Dear colleague,

The mean-square displacement along one axis of an Einstein oscillator of mass M and angular frequency ω, at temperature T, is

U = ⟨u_x²⟩ = [ħ/(2Mω)] coth[ħω/(2kT)],   (1)

with k the Boltzmann constant. It tends to the zero-point value ħ/(2Mω) on cooling and to the classical value kT/(Mω²) on heating, and these two asymptotes cross at kT = ħω/2.

1. Premises and conventions

I model your Ba rattler in the clathrate Ba₈Ga₁₆Ge₃₀ as a single atom in a harmonic well that is fixed in the crystal. With u_x the displacement from the centre of the well and p_x the momentum, the Hamiltonian for this axis is

H = p_x²/(2M) + ½κu_x²,   κ = Mω².

I take the force constant κ to be independent of temperature, different guest atoms to move independently, and the levels to be populated according to the canonical distribution. These premises set the range of validity of (1).

U refers to one Cartesian axis. In an isotropic well the full mean square is ⟨|u|²⟩ = 3U, and the crystallographic displacement factor is B = 8π²U. The wavenumber is ν = ω/(2πc), with c the speed of light, and the Einstein temperature is Θ = ħω/k.

For the numbers I use M = 137.33 amu and an assumed wavenumber ν = 40 cm⁻¹, so every number for the rattler is a property of this model and not a measured property of the compound. The model has ħω = 4.96 meV, Θ = 57.6 K and κ = 12.9 N/m.

2. What the dimensions fix

The problem contains five quantities, U, M, ω, ħ and kT, built from mass, length and time. Since M, ω and ħ are dimensionally independent, Buckingham's theorem leaves two dimensionless groups. I choose them as U/U₀ and y, where

U₀ = ħ/(2Mω),   y = ħω/(2kT) = Θ/(2T).

The answer must therefore have the form

U = U₀ f(y).   (2)

If you plot U/U₀ against T/Θ, oscillators of any mass and stiffness fall on one curve.

Three squared lengths follow from (2) when we ask that one quantity drop out. Temperature drops out if f is constant, which gives U₀. Planck's constant drops out if f is proportional to 1/y, which gives

U_cl = U₀/y = kT/(Mω²).

The frequency drops out if f is proportional to y, which gives

U_q = U₀y/3 = ħ²/(12MkT).

Dimensions leave the numerical factors in these three definitions free, and I have chosen them to match the expansions below. The three are tied by U₀² = 3U_cl U_q, so any two determine the third.

3. The function f

In terms of the ladder operators, u_x = √U₀ (a + a†). The products aa and a†a† have no diagonal elements, so in the level n

⟨n|u_x²|n⟩ = U₀(2n + 1).

The levels are spaced by ħω, and their canonical probabilities are (1 − q)qⁿ with

q = exp(−Θ/T) = exp(−2y).

The geometric series gives the mean occupation n̄ = q/(1 − q). Hence

U = U₀(2n̄ + 1) = U₀(1 + q)/(1 − q) = U₀ coth y,   (3)

which is (1). Inserting ω = 2πcν gives the working form

U = [16.86/(Mν)] coth(0.7194 ν/T) Å²,

with M in amu, ν in cm⁻¹ and T in K. For the model rattler U₀ = 0.00307 Å², which corresponds to a root-mean-square displacement of 0.0554 Å along one axis and to B = 0.242 Å².

4. Low temperature

For y ≫ 1 the small parameter is q, and (3) expands as

U = U₀(1 + 2q + 2q² + …).   (4)

The leading correction to the plateau is 2U₀ exp(−Θ/T). It vanishes faster than any power of T, so the approach to U₀ contains no term in T, T² or any higher power.

I measure the error of an approximation relative to the full U. Subtracting the first one or two terms of (4) from (3) gives

(U − U₀)/U = 2q/(1 + q) < 2q,

[U − U₀(1 + 2q)]/U = 2q²/(1 + q) < 2q².

If you want a relative error below ε, the plateau value suffices for T ≤ Θ/ln(2/ε), and the plateau with its first correction suffices up to twice that temperature. With ε = 0.01 these limits are 10.9 K and 21.7 K for the model. They depend on the tolerance through a logarithm, because the correction is exponential in 1/T.

5. High temperature

For y ≪ 1 I start from the partial-fraction expansion

coth y = 1/y + Σ 2y/(y² + π²j²),   (5)

where j runs over the positive integers. Expanding each term in y² and using Σ 1/j² = π²/6 and Σ 1/j⁴ = π⁴/90 gives

coth y = 1/y + y/3 − y³/45 + …,

or, with the dimensions restored,

U = kT/(Mω²) + ħ²/(12MkT) − ħ⁴ω²/[720M(kT)³] + ….   (6)

The first term is U_cl, the equipartition result ½κU = ½kT. The leading quantum correction is U_q, which depends on the mass and the temperature and is independent of the stiffness of the well. The poles of (5) nearest the origin, apart from y = 0, lie at y = ±iπ, so the series converges for T > Θ/(2π), that is above 9.16 K in the model.

Equation (6) has no constant term. The reason is that n̄ = 1/(2y) − ½ + y/6 − …, and the −½ cancels the zero-point contribution in 2n̄ + 1. The high-temperature asymptote is therefore a line through the origin,

U_cl = AT,   A = k/κ,

and the zero-point value is not to be added to it. The model has A = 1.07 × 10⁻⁴ Å²/K.

Equation (5) also bounds the errors at every temperature. Each term of its sum is positive and smaller than 2y/(π²j²), and it falls short of that value by less than 2y³/(π⁴j⁴). Summing over j,

0 < U − U_cl < U_q,

0 < U_cl + U_q − U < U₀y³/45.

Because U > U₀/y, the relative error of U_cl is below y²/3 and that of U_cl + U_q is below y⁴/45. A relative error below ε is thus guaranteed for T ≥ Θ/√(12ε) with one term, and for T ≥ Θ/[2(45ε)^(1/4)] with two. For ε = 0.01 these limits are 166 K and 35.1 K. Together with section 4, the two-term formulas meet this tolerance everywhere outside the interval from 21.7 K to 35.1 K.

At 300 K the model gives U_cl = 0.03199 Å² and U_q = 9.81 × 10⁻⁵ Å², and the full value is U = 0.03209 Å². This corresponds to a root-mean-square displacement of 0.179 Å along one axis and to B = 2.53 Å².

6. The crossover in temperature

The local exponent of U with respect to T follows from differentiating (3):

s = ∂ln U/∂ln T = 2y/sinh 2y.   (7)

The power series of (sinh 2y)/(2y) has positive coefficients, so s rises monotonically from 0 to 1 as T rises. Its limiting forms are s ≈ 4y exp(−2y) in the cold and s ≈ 1 − 2y²/3 in the warm.

You can locate the crossover by three criteria. First, the asymptotes U₀ and U_cl meet at y = 1, so that T = Θ/2, or 28.8 K in the model. Since 0 < s < 1, U/U₀ rises with T while U/U_cl falls. The ratio of U to the larger of its two asymptotes therefore peaks at this crossing, where it equals coth 1 = 1.313.

The plot below shows U against T for the model rattler, with M = 137.33 amu and ν = 40 cm⁻¹, together with the two asymptotes and the two-term formulas of sections 4 and 5. The full curve lies above both asymptotes and rounds off the corner where they meet. The cold form U₀(1 + 2q) follows it closely up to about 21.7 K and then falls below it, while the warm form U_cl + U_q follows it down to about 35.1 K and rises above it on further cooling.

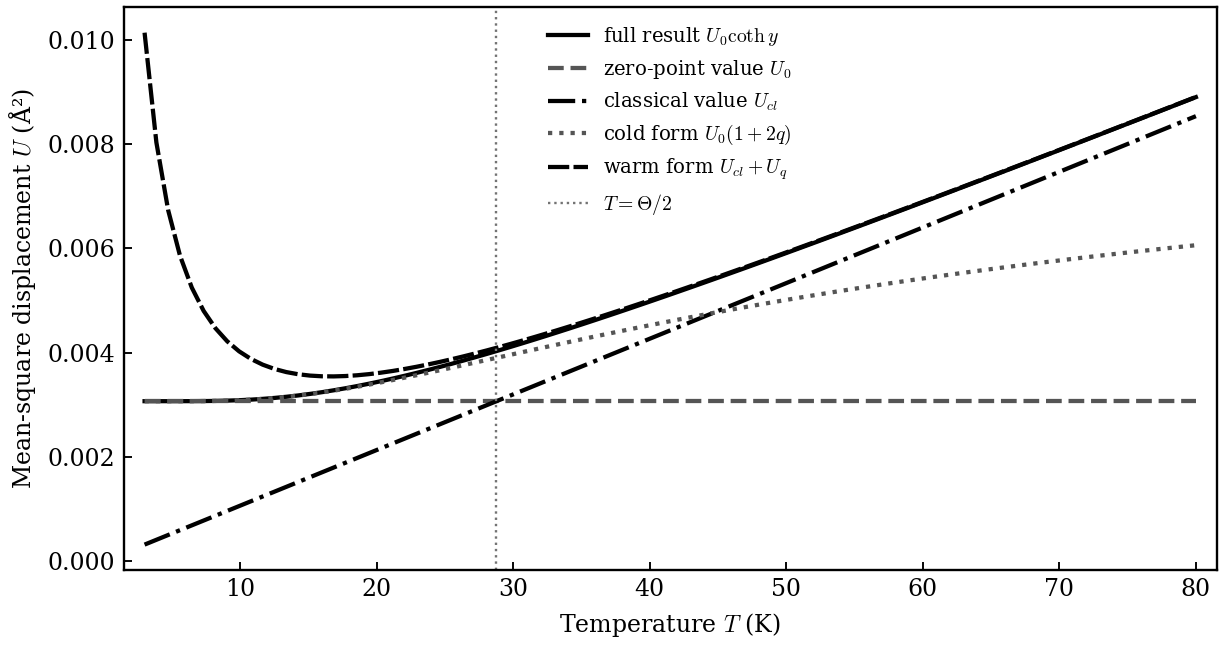

Second, the exponent is halfway between its limits when sinh 2y = 4y. The positive root is 2y = 2.177, which puts this point at T = 0.459 Θ, or 26.4 K.

Third, the thermal part 2n̄U₀ equals the zero-point part when n̄ = ½. Then q = 1/3 and T = Θ/ln 3, or 52.4 K.

All three temperatures lie below Θ. At T = Θ itself, U exceeds the classical value by 8.2%. The model rattler passes through the crossover as follows.

T = 5 K:  y = 5.755,  U = 0.00307 Å²,  U/U₀ = 1.000,  U/U_cl = 5.755,  s = 0.0002
T = 10 K:  y = 2.878,  U = 0.00309 Å²,  U/U₀ = 1.006,  U/U_cl = 2.896,  s = 0.0364
T = 20 K:  y = 1.439,  U = 0.00343 Å²,  U/U₀ = 1.119,  U/U_cl = 1.610,  s = 0.3249
T = 50 K:  y = 0.576,  U = 0.00591 Å²,  U/U₀ = 1.925,  U/U_cl = 1.108,  s = 0.8091
T = 100 K:  y = 0.288,  U = 0.01096 Å²,  U/U₀ = 3.571,  U/U_cl = 1.027,  s = 0.9469
T = 300 K:  y = 0.096,  U = 0.03209 Å²,  U/U₀ = 10.457,  U/U_cl = 1.003,  s = 0.9939

7. Soft and stiff wells

At fixed M and T, the prefactor U₀ varies as 1/ω and y varies as ω. Equation (7) then gives

∂ln U/∂ln ω = −(1 + s).   (8)

The crossover y = 1 lies at the wavenumber ν* = kT/(πħc), and y = ν/ν*. A soft well, ν ≪ ν*, has U proportional to 1/ν², with the relative correction (ν/ν*)²/3. A stiff well, ν ≫ ν*, has U proportional to 1/ν, with the relative correction 2 exp(−2ν/ν*). As ν → 0, U diverges while U − U_cl tends to the finite value U_q.

The crossover wavenumber is 417 cm⁻¹ at 300 K and 13.9 cm⁻¹ at 10 K. The same model well is thus on the soft side at the first temperature and on the stiff side at the second.

By (8), U decreases monotonically with ω, so one value of U at known M and T determines the frequency. A small relative error in U produces a relative error in ω that is smaller by the factor 1/(1 + s), which runs from 1 in the cold to ½ in the warm. If you invert the classical formula in place of (1), you obtain

ω_cl = √[kT/(MU)] = ω √[(tanh y)/y] = ω(1 − y²/6 + …),

which lies below the true frequency because U > U_cl. For the model this procedure returns 39.94 cm⁻¹ at 300 K and 31.5 cm⁻¹ at 20 K, against the input of 40 cm⁻¹.

An anisotropic harmonic well separates along its principal axes, and (1) holds for each axis with its own frequency. Let a second axis have the frequency rω, with r > 1, and the mean-square displacement U′. Then

U/U′ = r tanh(ry)/tanh y.

The cold limit of this ratio is r(1 + 2q + …), and the warm limit is r²[1 − (r² − 1)y²/3 + …]. Its logarithmic derivative with respect to T is s(y) − s(ry), which is positive, so the ratio climbs steadily from r to r². The displacement ellipsoid therefore changes shape on heating although the well does not. With an assumed wavenumber of 60 cm⁻¹ for the second axis, the ratio is 1.50 at T = 0, 1.63 at 20 K and 2.24 at 300 K, and its upper limit is 2.25.

8. Light and heavy atoms

The scaling with mass depends on what you hold fixed. At fixed ω the variable y does not contain M, and U is proportional to 1/M at every temperature. For an isotope substitution I take κ as fixed, so that ω = √(κ/M) and

U = [ħ/(2√(κM))] coth √(M*/M),   M* = ħ²κ/(2kT)².

Differentiation gives

∂ln U/∂ln M = −(1 − s)/2 at fixed κ,

∂ln U/∂ln κ = −(1 + s)/2 at fixed M.

A light atom, M ≪ M*, has U proportional to 1/√M, with the relative correction 2 exp[−2√(M*/M)]. A heavy atom, M ≫ M*, has

U = (kT/κ)[1 + M*/(3M) − …],

so the mass drops out of the leading term. In this regime a large U signals a small force constant, whatever the mass of the atom.

For the model well M* is 1.26 amu at 300 K and 1140 amu at 10 K, so Ba is on the heavy side at the first temperature and on the light side at the second. Take two isotopes with the rounded masses M₁ = 134 amu and M₂ = 138 amu. At T = 0 the lighter one has the larger U by the fraction √(M₂/M₁) − 1 = 1.48%. In the heavy regime the fraction is (M*/3)(1/M₁ − 1/M₂) to leading order, which falls as 1/T². At 300 K the full formula gives 0.0091%.

9. Small and large scattering vectors

I now add the premises of kinematic scattering and of an atom that moves rigidly. The contribution of the atom to a Bragg amplitude is then its scattering amplitude at rest, for X-rays, electrons or neutrons, multiplied by

D = ⟨exp(iQu_x)⟩.

Here the scattering vector lies along x and has the magnitude Q = 4π(sin φ)/λ = 2π/d, where φ is the Bragg angle, λ the wavelength and d the spacing of the reflecting planes.

With z = Q²U₀, the diagonal element of exp(iQu_x) in the level n is exp(−z/2)Lₙ(z), where Lₙ is the Laguerre polynomial. The generating function of these polynomials gives (1 − q) Σ qⁿLₙ(z) = exp(−zn̄), the sum running over all levels. Therefore

D = exp[−z(n̄ + ½)] = exp(−Q²U/2) = exp[−B(sin φ)²/λ²].   (9)

This is the Fourier transform of a Gaussian of variance U, so the displacement has a Gaussian distribution at every temperature. The same D applies to all three probes at equal Q.

For small Q, D = 1 − Q²U/2 + …, and for large Q the logarithm of D remains −Q²U/2 with no further term. I place the crossover where D², the factor on the atom's own term in the intensity, has fallen to 1/e. This gives Q* = 1/√U, or d* = 2π√U. By (4) and (6),

Q* = (1 − q + …)/√U₀ in the cold,

Q* = √[κ/(kT)] (1 − y²/6 + …) in the warm.

For the model, Q* = 5.58 Å⁻¹ at 300 K, corresponding to d* = 1.13 Å. Cooling raises Q* towards the ceiling 1/√U₀ = 18.1 Å⁻¹, corresponding to d* = 0.348 Å.

The parameter z equals the recoil energy ħ²Q²/(2M) divided by ħω, and it decides whether a given reflection has a crossover in temperature. If z > 1, D² is below 1/e even at T = 0. If z < 1, the condition z coth y = 1 is met at

T_Q = Θ/(2 artanh z) = [κ/(kQ²)](1 − z²/3 + …).

For a reflection with d = 0.8 Å the model has z = 0.189 and T_Q = 150 K. Its amplitude factor D is 0.372 at 300 K and 0.910 at T = 0, so cooling can increase the rattler's contribution to this amplitude by at most a factor of 2.45 over its value at 300 K.

10. Separating motion from a static offset

Suppose finally that half of the wells, chosen at random, are centred at +δ along x and half at −δ, with the same ω and with δ independent of temperature. Averaging the phase factor over the two positions replaces D by D cos(Qδ). For Qδ ≪ 1,

ln[D cos(Qδ)] = −Q²(U + δ²)/2 − Q⁴δ⁴/12 − ….

The term in Q² then gives you the apparent mean square

U_app = U + δ².

The quartic term is Q²δ²/6 times the static part of the quadratic term. At larger Q the factor cos(Qδ) changes sign, first at d = 4δ, which the positive function (9) cannot do.

If δ² > U₀, the offset dominates U_app below the temperature Θ/[2 artanh(U₀/δ²)], and the motion dominates above it. If δ² < U₀, the motion dominates at every temperature. For an assumed offset δ = 0.1 Å the first case applies, and the crossover is at 90.7 K. Inverting the classical formula with U_app at 300 K would then return 34.9 cm⁻¹ in place of 40 cm⁻¹.

The temperature dependence separates the two parts, because the offset does not enter the slope:

dU_app/dT = A y²/sinh²y = A(1 − y²/3 + …).

At 300 K the slope of the model lies 0.31% below A. The tangent drawn at temperature T meets the axis T = 0 at

U_app − T dU_app/dT = δ² + U₀(coth y − y/sinh²y) = δ² + 2U_q + ….   (10)

A finite intercept thus appears even for δ = 0. For the tangent at 300 K this quantum part is 1.96 × 10⁻⁴ Å², which you would mistake for an offset of 0.0140 Å if you attributed it to δ².

The plateau supplies a second determination. Eliminating ω between A = k/(Mω²) and U₀ = ħ/(2Mω) gives

U₀ = (ħ/2)√[A/(Mk)],

so the limiting slope and the mass predict the zero-point value with no further parameter. The offset follows as

δ² = U_app(T = 0) − (ħ/2)√[A/(Mk)].   (11)

In the model with the assumed offset, the plateau is 0.01307 Å² and the intercept of the tangent at 300 K is 0.01020 Å². Subtracting 0.00307 Å² from the first and 1.96 × 10⁻⁴ Å² from the second returns δ² = 0.0100 Å² in both cases. If your data give different values of δ² from (10) and (11), or a negative one, beyond their uncertainties, then at least one of the stated premises does not hold for your crystal.